# Second-order conductor loss of a gently rough metal surface

When current crosses a set of parallel ridges on a metal surface, the absorbed power $P$ exceeds the power $P_0$ absorbed by a flat surface in the same magnetic field. To second order in the ridge height,

$$
\frac{P}{P_0}=1+\frac{2h^2}{\delta^2}-\frac{4}{\delta}\int_0^\infty W(k)\,\mathrm{Re}\sqrt{\frac{2i}{\delta^2}-k^2}\;dk .
$$

Here $h$ is the rms height, $\delta$ the skin depth and $W(k)$ the two-sided height spectrum. The square root is the one with positive real part. Two derivations follow. They share the boundary-value problem of the next section and differ from there on.

## Conventions and the common problem

**Geometry.** The ridges run along $y$. The mean surface is $z=0$, the metal fills $z<f(x)$, and an insulator lies above it. The current flows in the $xz$ plane, so the magnetic field has a $y$ component alone.

**Profile.** Let $f$ be real, with period $L$, zero mean and a finite Fourier sum

$$
f(x)=\sum_k f_k e^{ikx},\qquad f_0=0,\qquad f_{-k}=f_k^* .
$$

Angle brackets denote the average over one period. Then $\langle f^2\rangle=\sum_k|f_k|^2=h^2$. For a random profile, take the expectation value and let $L$ grow. Sums over $|f_k|^2$ become integrals over the spectrum:

$$
\sum_k |f_k|^2 G(k)\;\to\;\int_{-\infty}^{\infty}W(k)\,G(k)\,dk,\qquad \int_{-\infty}^{\infty}W(k)\,dk=h^2 .
$$

Because $f$ is real, $W$ is even.

**Fields.** Phasors vary as $e^{-i\omega t}$ and have peak amplitudes. The metal is nonmagnetic, with uniform conductivity $\sigma$ and the local law $\mathbf J=\sigma\mathbf E$. Displacement current is dropped in both regions.

In the insulator this leaves $\nabla\times\mathbf H=0$. For a field $H_y(x,z)$ the two components of the curl are $-\partial_zH_y$ and $\partial_xH_y$. Both vanish, so $H_y$ equals a constant $H_0$ throughout the insulator, up to the surface and into the valleys. Continuity of the tangential field carries this value to the metal side.

In the metal, write $H_y=H_0\psi$. Ampère's law gives $\mathbf E=\nabla\times\mathbf H/\sigma$, and Faraday's law gives $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$. Together they give

$$
\nabla^2\psi=q^2\psi,\qquad \psi=1\ \text{on}\ z=f(x),\qquad \psi\to0\ \text{as}\ z\to-\infty,
$$

with

$$
q=\frac{1-i}{\delta},\qquad q^2=-\frac{2i}{\delta^2},\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} .
$$

**Absorbed power.** The complex Poynting vector in the metal is

$$
\tfrac12\mathbf E\times\mathbf H^*=-\frac{|H_0|^2}{2\sigma}\,\psi^*\nabla\psi .
$$

Let $\mathbf n$ point out of the metal. On the surface $\psi^*=1$, so the mean power entering per unit projected area is

$$
P=\frac{|H_0|^2}{2\sigma}\,\mathrm{Re}\,F,\qquad F=\frac1L\int\partial_n\psi\,ds .
$$

For a flat surface $\psi=e^{qz}$ and $F=q$. This gives $P_0=|H_0|^2/(2\sigma\delta)$, and therefore

$$
\frac{P}{P_0}=\delta\,\mathrm{Re}\,F .
$$

The task is to find $F$ to second order in $f$. Both routes use the decay constant

$$
\kappa(k)=\sqrt{k^2+q^2},\qquad \mathrm{Re}\,\kappa>0 .
$$

## Route 1: expand the boundary condition about the mean plane

Expand the field in orders of the profile:

$$
\psi=e^{qz}+\psi_1+\psi_2+\dots
$$

Each term satisfies $\nabla^2\psi_n=q^2\psi_n$ and decays into the metal. The condition $\psi=1$ holds at $z=f$. A Taylor expansion moves it to $z=0$:

$$
1=1+qf+\tfrac12q^2f^2+\psi_1+f\,\partial_z\psi_1+\psi_2+\dots\qquad(z=0).
$$

**First order.** The condition is $\psi_1(x,0)=-qf(x)$. A Fourier component $e^{ikx}$ that solves the field equation and decays downward has the factor $e^{\kappa z}$. Hence

$$
\psi_1=-q\sum_k f_k\,e^{ikx+\kappa(k)z}.
$$

**Second order.** The average flux needs the mean part of $\psi_2$. Its horizontal wavenumber is zero, so $\langle\psi_2\rangle=A_2e^{qz}$. Averaging the second-order boundary condition gives

$$
A_2=-\tfrac12q^2h^2-\langle f\,\partial_z\psi_1\rangle
=-\tfrac12q^2h^2+q\sum_k\kappa|f_k|^2 .
$$

**Flux through the actual surface.** The upward normal times the arc element is $(-f',1)\,dx$. Therefore

$$
F=\left\langle\partial_z\psi-f'\,\partial_x\psi\right\rangle_{z=f}.
$$

The first-order terms have zero mean because $\langle f\rangle=0$. Expanding the rest about $z=0$, the second-order part is

$$
F_2=\tfrac12q^3h^2+\langle f\,\partial_z^2\psi_1\rangle-\langle f'\,\partial_x\psi_1\rangle+qA_2 .
$$

The two middle terms follow from $\psi_1$:

$$
\langle f\,\partial_z^2\psi_1\rangle=-q\sum_k\kappa^2|f_k|^2,\qquad
-\langle f'\,\partial_x\psi_1\rangle=+q\sum_k k^2|f_k|^2 .
$$

Since $\kappa^2-k^2=q^2$, their sum is $-q^3h^2$. The tilt of the surface has removed the explicit $k^2$. Inserting $A_2$,

$$
F_2=\tfrac12q^3h^2-q^3h^2-\tfrac12q^3h^2+q^2\sum_k\kappa|f_k|^2
=q^2\sum_k(\kappa-q)|f_k|^2 .
$$

In terms of the spectrum,

$$
F=q+q^2\int_{-\infty}^{\infty}W(k)\,[\kappa(k)-q]\,dk .
$$

**Real part.** The number $k^2-2i/\delta^2$ lies in the lower half of the complex plane. Its root $\kappa$ has a positive real part and a negative imaginary part. Multiplication by $i$ gives

$$
i\kappa=\sqrt{\frac{2i}{\delta^2}-k^2},\qquad
-\mathrm{Im}\,\kappa=\mathrm{Re}\sqrt{\frac{2i}{\delta^2}-k^2}>0 .
$$

With $q^2=-2i/\delta^2$ and $q^3=-2(1+i)/\delta^3$,

$$
\mathrm{Re}(q^2\kappa)=\frac{2}{\delta^2}\mathrm{Im}\,\kappa
=-\frac{2}{\delta^2}\,\mathrm{Re}\sqrt{\frac{2i}{\delta^2}-k^2},\qquad
\mathrm{Re}(-q^3)=\frac{2}{\delta^3}.
$$

Multiply $\mathrm{Re}\,F$ by $\delta$. The constant term contributes $2h^2/\delta^2$. The integrand of the other term is even in $k$, so the integral over all $k$ is twice the integral from zero, which turns the factor $2/\delta$ into $4/\delta$. This is the stated result.

## Route 2: flatten the surface with a conformal map

This route starts again from $\nabla^2\psi=q^2\psi$ with $\psi=1$ on the surface. It makes the boundary flat and moves the roughness into the field equation.

**The map.** Let $x(u,v)$ and $z(u,v)$ map the half-plane $v<0$ onto the metal, with $v=0$ going to the surface. Require the Cauchy–Riemann relations

$$
\partial_ux=\partial_vz,\qquad \partial_vx=-\partial_uz,
$$

and require $x-u$ and $z-v$ to be bounded and periodic in $u$ with period $L$. The map preserves angles and stretches both directions equally. Its area factor is

$$
J=(\partial_uz)^2+(\partial_vz)^2 .
$$

The Laplacian transforms as $\partial_u^2+\partial_v^2=J(\partial_x^2+\partial_z^2)$. The problem becomes

$$
(\partial_u^2+\partial_v^2)\psi=q^2J\psi,\qquad \psi(u,0)=1 .
$$

In $\partial_n\psi\,ds$ the stretch of the arc cancels the stretch of the normal derivative. The flux is therefore

$$
F=\langle\partial_v\psi\rangle_{v=0},
$$

where the average now runs over one period in $u$.

**The area factor to second order.** Write $z=v+Z_1+Z_2+\dots$ in orders of $f$. The function $z$ is harmonic, and so is each $Z_n$. On $v=0$ the surface condition is $z=f(x)$. At first order $x$ may be replaced by $u$, so $Z_1(u,0)=f(u)$ and

$$
Z_1=\sum_kf_k\,e^{iku+|k|v}.
$$

The area factor is $J=1+J_1+J_2+\dots$, with

$$
J_1=2\,\partial_vZ_1,\qquad J_2=2\,\partial_vZ_2+(\partial_uZ_1)^2+(\partial_vZ_1)^2 .
$$

The average of a periodic harmonic function over $u$ is linear in $v$. Since $Z_2$ is bounded, $\langle Z_2\rangle$ is constant and $\langle\partial_vZ_2\rangle=0$. The remaining squares contribute equally:

$$
\langle J_2\rangle=2\sum_kk^2|f_k|^2e^{2|k|v}.
$$

**First-order field.** Put $\psi=e^{qv}+\phi_1+\phi_2+\dots$. All corrections vanish on $v=0$. The first one obeys

$$
(\partial_u^2+\partial_v^2-q^2)\phi_1=q^2J_1e^{qv}
=2q^2\sum_k|k|f_k\,e^{iku+(|k|+q)v}.
$$

For a trial term $Ce^{iku+(|k|+q)v}$ the operator on the left gives the factor $(|k|+q)^2-k^2-q^2=2|k|q$. Hence $C=qf_k$. Adding the decaying homogeneous solution to meet the boundary condition,

$$
\phi_1=q\sum_kf_k\,e^{iku}\left[e^{(|k|+q)v}-e^{\kappa v}\right].
$$

Since $J_1$ has zero mean, so does $\phi_1$, and $F$ has no first-order term.

**Second-order flux.** The mean of $\phi_2$ satisfies

$$
\left(\frac{d^2}{dv^2}-q^2\right)\langle\phi_2\rangle
=q^2\left[\langle J_2\rangle e^{qv}+\langle J_1\phi_1\rangle\right].
$$

Multiply by $e^{qv}$ and integrate over $v<0$. Two integrations by parts reduce the left side to $d\langle\phi_2\rangle/dv$ at $v=0$, because $\langle\phi_2\rangle$ vanishes there and the product with $e^{qv}$ vanishes at depth. This derivative is $F_2$. The right side needs integrals of exponentials:

$$
F_2=q^2\sum_k|f_k|^2\left[\frac{k^2}{|k|+q}+\frac{|k|q}{|k|+q}-\frac{2|k|q}{|k|+q+\kappa}\right].
$$

The first two fractions add up to $|k|$. For the third, use

$$
(|k|+q)^2-\kappa^2=2|k|q
\quad\Rightarrow\quad
\frac{2|k|q}{|k|+q+\kappa}=|k|+q-\kappa .
$$

The terms in $|k|$ cancel, leaving

$$
F_2=q^2\sum_k|f_k|^2(\kappa-q).
$$

**Loss.** Pass to the spectrum and insert $q=(1-i)/\delta$. For each wavenumber,

$$
\delta\,\mathrm{Re}\left[q^2(\kappa-q)\right]
=\frac{2}{\delta^2}+\frac{2}{\delta}\,\mathrm{Im}\,\kappa .
$$

The root $\kappa$ with positive real part has $\mathrm{Im}\,\kappa=-\mathrm{Re}\sqrt{2i/\delta^2-k^2}$. Weighting with $W(k)$, integrating over all $k$ and folding the even integrand onto $k>0$ gives

$$
\frac{P}{P_0}=1+\frac{2h^2}{\delta^2}-\frac4\delta\int_0^\infty W(k)\,\mathrm{Re}\sqrt{\frac{2i}{\delta^2}-k^2}\,dk ,
$$

as before.

## What each route assumes

**Both routes** rest on these premises:

- The profile varies along $x$ alone, is single-valued and has zero mean.
- The current crosses the ridges, so $\mathbf H$ is parallel to them.
- Displacement current is dropped, which makes $H_y$ uniform in the insulator.
- The metal is nonmagnetic, obeys a local Ohm's law with uniform $\sigma$, and extends downward without limit.
- Rough and flat surfaces are compared at equal $H_0$.
- Terms beyond second order in $f$ are dropped.
- The passage from a finite Fourier sum to a continuous spectrum is made in $F_2$. Its integral converges if $\int|k|W\,dk$ is finite.

**Route 1** also assumes that the field has an expansion in powers of the profile height, and that each term can be continued between $z=f$ and $z=0$. Where the surface dips below the mean plane, the terms are evaluated at points outside the metal. The exponentials found above are smooth there, so each Taylor step is defined. The expansion parameters are $|\kappa f|$ for the wavenumbers present, which asks for heights small against both $\delta$ and $1/|k|$.

**Route 2** imposes the boundary condition on the true surface and uses the field inside the metal alone. It assumes that the conformal map exists, which the Riemann mapping theorem supplies for the region below a continuous periodic profile, and that the map, its area factor and the field at fixed $(u,v)$ can be expanded in powers of $f$. It relies on the problem being two-dimensional and on $\psi$ being constant along the surface, since a constant boundary value is unchanged by the map.

## Reading the formula

Measure wavenumbers by $t=k\delta$ and define

$$
A(t)=\mathrm{Re}\sqrt{2i-t^2}=\sqrt{\frac{\sqrt{t^4+4}-t^2}{2}}=\sqrt{\frac{2}{\sqrt{t^4+4}+t^2}} .
$$

Because $2h^2=4\int_0^\infty W\,dk$, the result can be written as one integral:

$$
\frac{P}{P_0}-1=\frac{4}{\delta^2}\int_0^\infty W(k)\,[1-A(k\delta)]\,dk .
$$

The last form of $A$ shows that it falls from 1 at $t=0$ towards 0 at large $t$. Each ridge wavenumber $k\neq0$ therefore adds loss, and the total obeys two bounds.

**Height bound.** Since $A>0$,

$$
\frac{P}{P_0}-1<\frac{2h^2}{\delta^2}.
$$

The increase approaches this value when the spectrum lies at $k\delta\gg1$. At fixed $h$ and $\sigma$ the limiting increase is proportional to frequency, because $1/\delta^2$ is.

**Slope bound.** The inequality $A(t)\ge1-t^2/4$ holds for all $t$. For $t^2\ge4$ its right side is not positive. For $t^2<4$, squaring reduces it to $\sqrt{1+t^4/4}\ge1+t^4/16$, and squaring again reduces it to $t^4\le32$, which is satisfied. Hence

$$
\frac{P}{P_0}-1\le\int_0^\infty k^2W(k)\,dk=\tfrac12\langle f'^2\rangle .
$$

The right side is the relative increase in surface length to second order. It is approached when the spectrum lies at $k\delta\ll1$: the current then follows the contour, and the loss grows with the path.

**A single sinusoid.** For $f=a\cos Kx$ the mean square height is $a^2/2$, and

$$
\frac{P}{P_0}=1+\frac{a^2}{\delta^2}\,[1-A(K\delta)] .
$$

The loss increase of the sinusoid is compared with its slope and height bounds, all divided by $a^2/\delta^2$ and plotted against $K\delta$. The increase follows the slope bound at small $K\delta$ and bends over towards the height bound at large $K\delta$. The two bounds cross at $K\delta=2$, where the increase is 0.51 of either one.

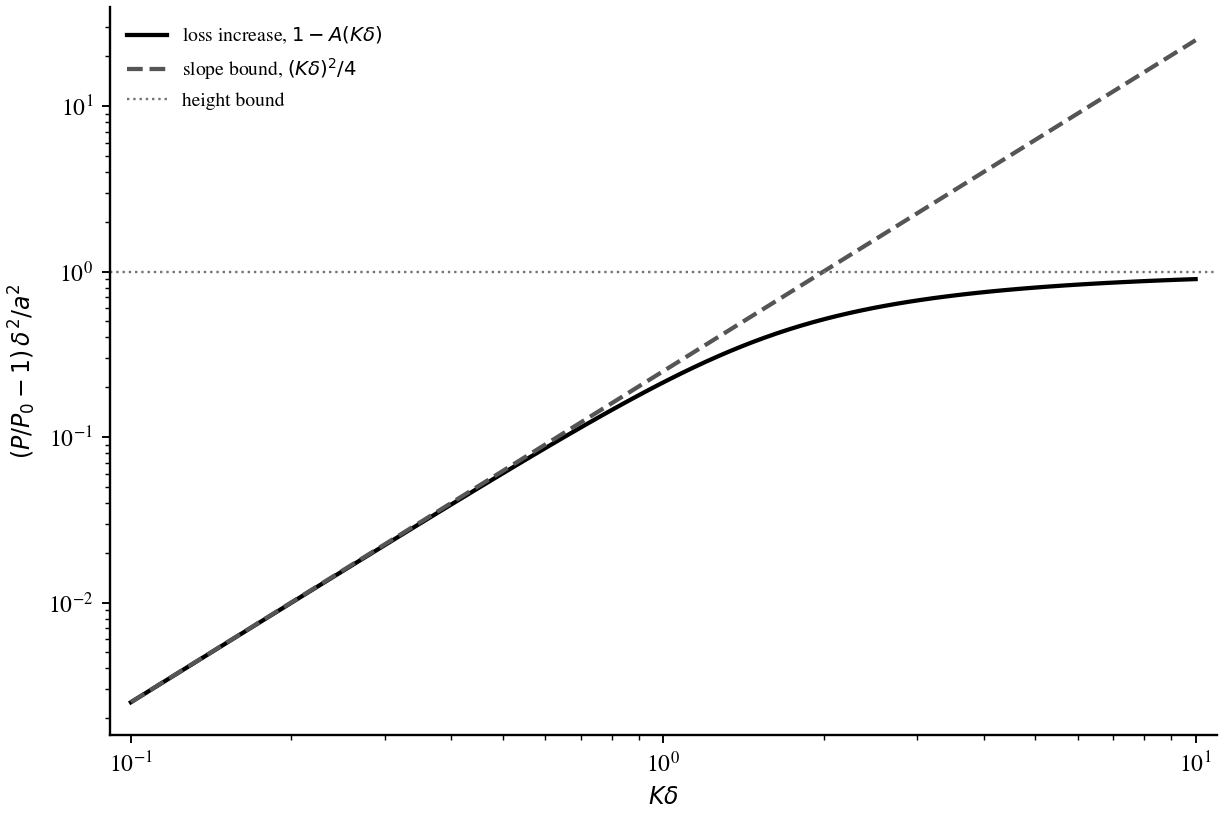

## A model redistribution line at 30 GHz

Consider one wide face of a model metal redistribution line, treated as a half-space. Its assumed conductivity is 5 × 10⁷ S/m. The skin depth is then 411 nm.

Assume an rms height of 100 nm and a Gaussian height correlation $\langle f(x)f(x+X)\rangle=h^2e^{-X^2/\ell^2}$. Its spectrum is

$$
W(k)=\frac{h^2\ell}{2\sqrt\pi}\,e^{-k^2\ell^2/4},\qquad \langle f'^2\rangle=\frac{2h^2}{\ell^2}.
$$

With $s=k\ell$ the loss ratio becomes

$$
\frac{P}{P_0}=1+\frac{2h^2}{\delta^2}-\frac{2h^2}{\sqrt\pi\,\delta^2}\int_0^\infty e^{-s^2/4}A(s\delta/\ell)\,ds .
$$

The height bound is 11.8 % for every row of the table. The three correlation lengths are assumed values.

| $\ell$ (nm) | rms slope | slope bound (%) | loss increase (%) |
|---|---|---|---|
| 500 | 0.283 | 4 | 2.36 |
| 1000 | 0.141 | 1 | 0.858 |
| 2000 | 0.0707 | 0.250 | 0.241 |

At fixed height the loss increase falls as $\ell$ grows, because $A(s\delta/\ell)$ rises with $\ell$ for each $s>0$. The rms height alone therefore does not fix the loss: the lateral scale of the ridges, measured against the skin depth, enters through $A$. These values belong to the model line with its assumed conductivity and spectrum.